# Appendix: Exponential decay of an oxide step under full pad contact

A step on an oxide surface is polished by a compressible pad that touches both its upper and its lower areas. For a pad that acts as an elastic foundation, the step height decays exponentially, with a time constant that contains neither the pattern density nor the mean pressure. The derivation also gives the condition for full contact and the oxide thickness spent during the decay. Both of these do depend on the mean pressure.

## 1. Premises and conventions

**Geometry.** Heights $z$ are measured from a fixed plane in the wafer and are positive towards the pad. The oxide in the region considered has two levels, an up area at $z_u(t)$ and a down area at $z_d(t)$. The step height is

$$h(t)=z_u(t)-z_d(t)\ge 0,\qquad h(0)=h_0>0 .$$

The up area occupies the fraction $\rho$ of the region, with $0<\rho<1$; this fraction is the pattern density. The walls are vertical and material is removed along $z$ alone, so $\rho$ is constant.

**Pad.** The pad is a bed of mutually independent elastic columns on a rigid backing parallel to the wafer. Each column has unstrained length $d$ and compressive modulus $E$, and is narrow compared with the features. A column shortened by $\delta$ has strain $\delta/d$ and carries the stress $E\delta/d$. The pad stiffness per area is therefore

$$k=\frac{E}{d},$$

with the unit of pressure per length. The columns follow the surface without delay, do not adhere to it, and carry the whole load.

**Load.** The pressure averaged over the region has the prescribed constant value $P>0$.

**Removal.** Preston's law holds locally with the same coefficient $K_p$ and the same relative speed $V$ on both levels:

$$\frac{dz}{dt}=-K_pV\,p .$$

Here $p$ is the local pressure, and $K_p$ has the unit of inverse pressure. Both $K_p$ and $V$ are positive constants.

## 2. Pad position and the contact condition

Let $s(t)$ be the height at which the column ends would lie if the wafer were absent. A column over oxide of height $z$ is shortened by $z-s$ if this is positive, and is otherwise out of contact. Hence

$$p(z)=k\max(z-s,0).$$

The load balance fixes $s$:

$$F(s)\equiv\rho k\max(z_u-s,0)+(1-\rho)k\max(z_d-s,0)=P .$$

The function $F$ is continuous, vanishes at $s=z_u$, decreases strictly with $s$ below $z_u$, and grows without bound as $s\to-\infty$. There is thus one solution $s<z_u$ for every $P>0$.

The down area is touched when $s\le z_d$, where equality means contact at zero pressure. Since $F$ decreases, this is equivalent to $F(z_d)\le P$. At $s=z_d$ the second term of $F$ vanishes and the first equals $\rho kh$. Full contact therefore requires

$$\rho k h\le P,\qquad\text{or}\qquad h\le h_c\equiv\frac{P}{\rho k}.$$

## 3. Pressures on the two levels

**Full contact, $h\le h_c$.** Both maxima in the load balance equal their first arguments, so

$$\rho k(z_u-s)+(1-\rho)k(z_d-s)=P .$$

Solving for the pad position gives

$$s=\rho z_u+(1-\rho)z_d-\frac{P}{k}.$$

Inserting this into $p_u=k(z_u-s)$ and $p_d=k(z_d-s)$ yields

$$p_u=P+(1-\rho)kh,\qquad p_d=P-\rho kh .$$

Their area-weighted sum is $P$, because the two terms in $h$ cancel. Their difference is

$$p_u-p_d=kh .$$

This difference also follows directly from $k(z_u-s)-k(z_d-s)$, in which $s$ cancels. The mean pressure and the pattern density enter the individual pressures through $s$, and they leave the difference together with it.

**Partial contact, $h>h_c$.** The down area carries no load, so $p_d=0$ and $p_u=P/\rho=kh_c$.

The two cases combine into

$$p_u-p_d=k\min(h,h_c).$$

## 4. Decay of the step

Subtracting Preston's law for the down area from that for the up area gives

$$\frac{dh}{dt}=-K_pV(p_u-p_d)=-K_pVk\min(h,h_c).$$

The right-hand side is negative for $h>0$, so the step height does not grow. If $h_0\le h_c$, then $h(t)\le h_c$ at all later times, and contact once full remains full. The equation becomes

$$\frac{dh}{dt}=-\frac{h}{\tau},\qquad \tau=\frac{1}{K_pVk}.$$

Multiplication by $e^{t/\tau}$ turns it into

$$\frac{d}{dt}\left(h\,e^{t/\tau}\right)=e^{t/\tau}\left(\frac{dh}{dt}+\frac{h}{\tau}\right)=0 .$$

The bracketed product on the left keeps its initial value $h_0$, and therefore

$$\boxed{\,h(t)=h_0\,e^{-t/\tau},\qquad \tau=\frac{1}{K_pVk}=\frac{d}{K_pVE},\qquad h_0\le\frac{P}{\rho k}\,}$$

The time constant contains the Preston coefficient, the speed and the pad stiffness. The quantities $\rho$ and $P$ appear in the condition on $h_0$.

If the speed varies in time while the other premises hold, the same method with the integrating factor $\exp\left(K_pk\int_0^tV(t')\,dt'\right)$ gives

$$h(t)=h_0\exp\left(-K_pk\int_0^tV(t')\,dt'\right).$$

The decay is then set by the sliding distance, which is the integral in the exponent.

## 5. Oxide spent during the decay

The step height alone does not tell how much oxide is lost. The thickness removed from the down area is

$$R_d(t)=K_pV\int_0^t\left[P-\rho kh_0e^{-t'/\tau}\right]dt' .$$

The first term integrates to $K_pVPt$. The second gives $-\rho K_pVk\tau h_0(1-e^{-t/\tau})$, in which $K_pVk\tau=1$. With the corresponding integral for the up area, the result is

$$R_d=K_pVPt-\rho(h_0-h),\qquad R_u=K_pVPt+(1-\rho)(h_0-h).$$

The difference $R_u-R_d$ equals $h_0-h$, as the definition of the step requires. The area average is

$$\bar R=\rho R_u+(1-\rho)R_d=K_pVPt .$$

Time can now be eliminated. From $t=\bar R/(K_pVP)$ follows $t/\tau=k\bar R/P$, so

$$h=h_0\,e^{-\bar R/\Lambda},\qquad \Lambda=\frac{P}{k}.$$

The length $\Lambda$ is the mean oxide thickness removed while the step falls by a factor $e$. It is also the mean compression of the pad, because in full contact the area average of $k(z-s)$ equals $P$. A higher mean pressure thus leaves the decay in time unchanged and raises the oxide loss in proportion.

Reducing the step from $h_0$ to $h_1<h_0$ requires

$$t_1=\tau\ln\frac{h_0}{h_1},\qquad \bar R_1=\frac{P}{k}\ln\frac{h_0}{h_1}.$$

If a mean removal $\bar R$ is allowed, the second relation gives the stiffness that reaches $h_1$ within it:

$$k_1=\frac{P}{\bar R}\ln\frac{h_0}{h_1}.$$

This stiffness must itself satisfy $\rho k_1h_0\le P$. Inserting $k_1$ turns the condition into $\rho h_0\ln(h_0/h_1)\le\bar R$.

## 6. Steps that start above the contact limit

For $h_0>h_c$ the general equation of Section 4 first reads

$$\frac{dh}{dt}=-K_pVkh_c=-\frac{h_c}{\tau}.$$

The step falls linearly and reaches $h_c$ at the time

$$t_c=\tau\left(\frac{h_0}{h_c}-1\right).$$

From then on the pad is in full contact, and the solution of Section 4 applies with $h_c$ as its initial value:

$$h(t)=h_c\,e^{-(t-t_c)/\tau},\qquad t\ge t_c .$$

The rate of decrease is $h_c/\tau$ on both sides of $t_c$, so the slope is continuous. The total time to a final height $h_1\le h_c$ is

$$t_1=\tau\left(\frac{h_0}{h_c}-1+\ln\frac{h_c}{h_1}\right).$$

In this case $\rho$ and $P$ affect the polishing time through $h_c=P/(\rho k)$. The independence found above belongs to the full-contact stage.

## 7. Surfaces with more than two levels

The result extends to an oxide surface of any height profile $z(\mathbf r,t)$ in the same region, where $\mathbf r$ is the lateral position. Let $\bar z$ be the area average and $u=z-\bar z$ the deviation from it. In full contact $p=k(z-s)$, and averaging gives $P=k(\bar z-s)$. Subtraction of the two relations yields

$$p=P+ku .$$

Preston's law and its area average are

$$\frac{\partial z}{\partial t}=-K_pV(P+ku),\qquad \frac{d\bar z}{dt}=-K_pVP ,$$

where the average of $u$ is zero by definition. Their difference is

$$\frac{\partial u}{\partial t}=-\frac{u}{\tau},\qquad u(\mathbf r,t)=u(\mathbf r,0)\,e^{-t/\tau}.$$

Full contact requires $P+ku\ge0$ everywhere. The lowest deviation is not positive and shrinks in magnitude, so the condition persists if it holds at the start. For two levels the lowest deviation is $u_d=-\rho h$, which returns the condition $\rho kh\le P$.

The difference in height between any two points decays with the same $\tau$, whatever their lateral distance. The shape of the profile is preserved while its amplitude shrinks. Independent columns therefore introduce no planarisation length into the full-contact decay: wide and narrow features lose their steps at the same relative rate.

## 8. Numerical illustration: a residual step under a soft pad

The model system is an oxide surface with a residual step of 50 nm, polished by a soft poro-urethane pad. The pad is represented by the columns of Section 1. Its modulus and thickness and the Preston coefficient are assumed parameters, so the results describe this model.

| Quantity | Value | Status |
|---|---|---|
| Initial step $h_0$ | 50 nm | given |
| Target step $h_1$ | 5 nm | given |
| Pattern density $\rho$ | 0.5 | given |
| Mean pressure $P$ | 20 kPa | given |
| Relative speed $V$ | 1 m/s | given |
| Polishing time $t$ | 60 s | given |
| Pad modulus $E$ | 5 MPa | assumed |
| Pad thickness $d$ | 1 mm | assumed |
| Preston coefficient $K_p$ | 10⁻¹³ Pa⁻¹ | assumed |

**Contact.** The stiffness is $k=E/d=$ 5 Pa/nm. The contact limit is $h_c=P/(\rho k)=$ 8000 nm, which exceeds the initial step, so the pad touches both levels from the start. The initial pressures are $p_u=$ 20.125 kPa and $p_d=$ 19.875 kPa.

**Decay.** The time constant is

$$\tau=\frac{d}{K_pVE},$$

which evaluates to 2000 s. After 60 s the step is $h=$ 48.52 nm, a reduction of 2.96 %.

**Oxide loss.** In the same time the up area loses 120.74 nm and the down area 119.26 nm, with a mean of 120 nm. The soft pad of this model thins both levels almost equally: the difference between their losses is below two per cent of the mean loss.

**Reaching the target.** With this pad, the step reaches 5 nm after 4610 s, at a mean oxide loss of 9210 nm. To reach it within the mean loss of 120 nm, the stiffness would have to be $k_1=$ 384 Pa/nm, which is 76.8 times that of the soft pad. The product $\rho k_1h_0$ is then 9.59 kPa. It lies below $P$, so the stiffer pad would also be in full contact.

**Effect of pressure.** Doubling $P$ at the original stiffness leaves the step after 60 s at 48.52 nm and raises the mean oxide loss to 240 nm. For this residual step, greater pressure spends more oxide in the same time without hastening the decay; a stiffer pad shortens $\tau$ and lowers the oxide loss needed for a given step reduction.

The initial step height $h_0$ is varied in the figure, which shows the time needed to reduce the step to a tenth of $h_0$ at three mean pressures, with $\rho=$ 0.5, $k=$ 5 Pa/nm and $\tau=$ 2000 s held fixed. As long as $h_0\le h_c$, the curves coincide at 4610 s. Above its own $h_c$, which is proportional to $P$, each curve rises from this common level, so that a higher pressure shortens the polishing only for steps that start in partial contact.

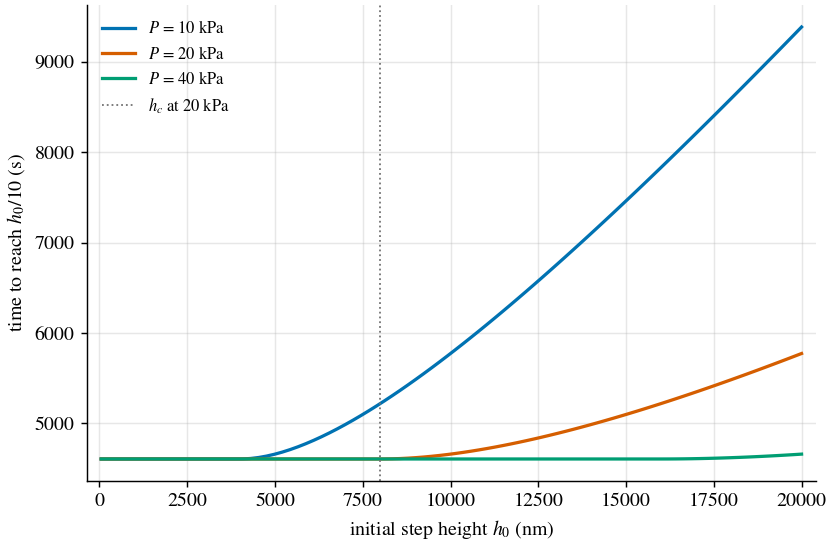

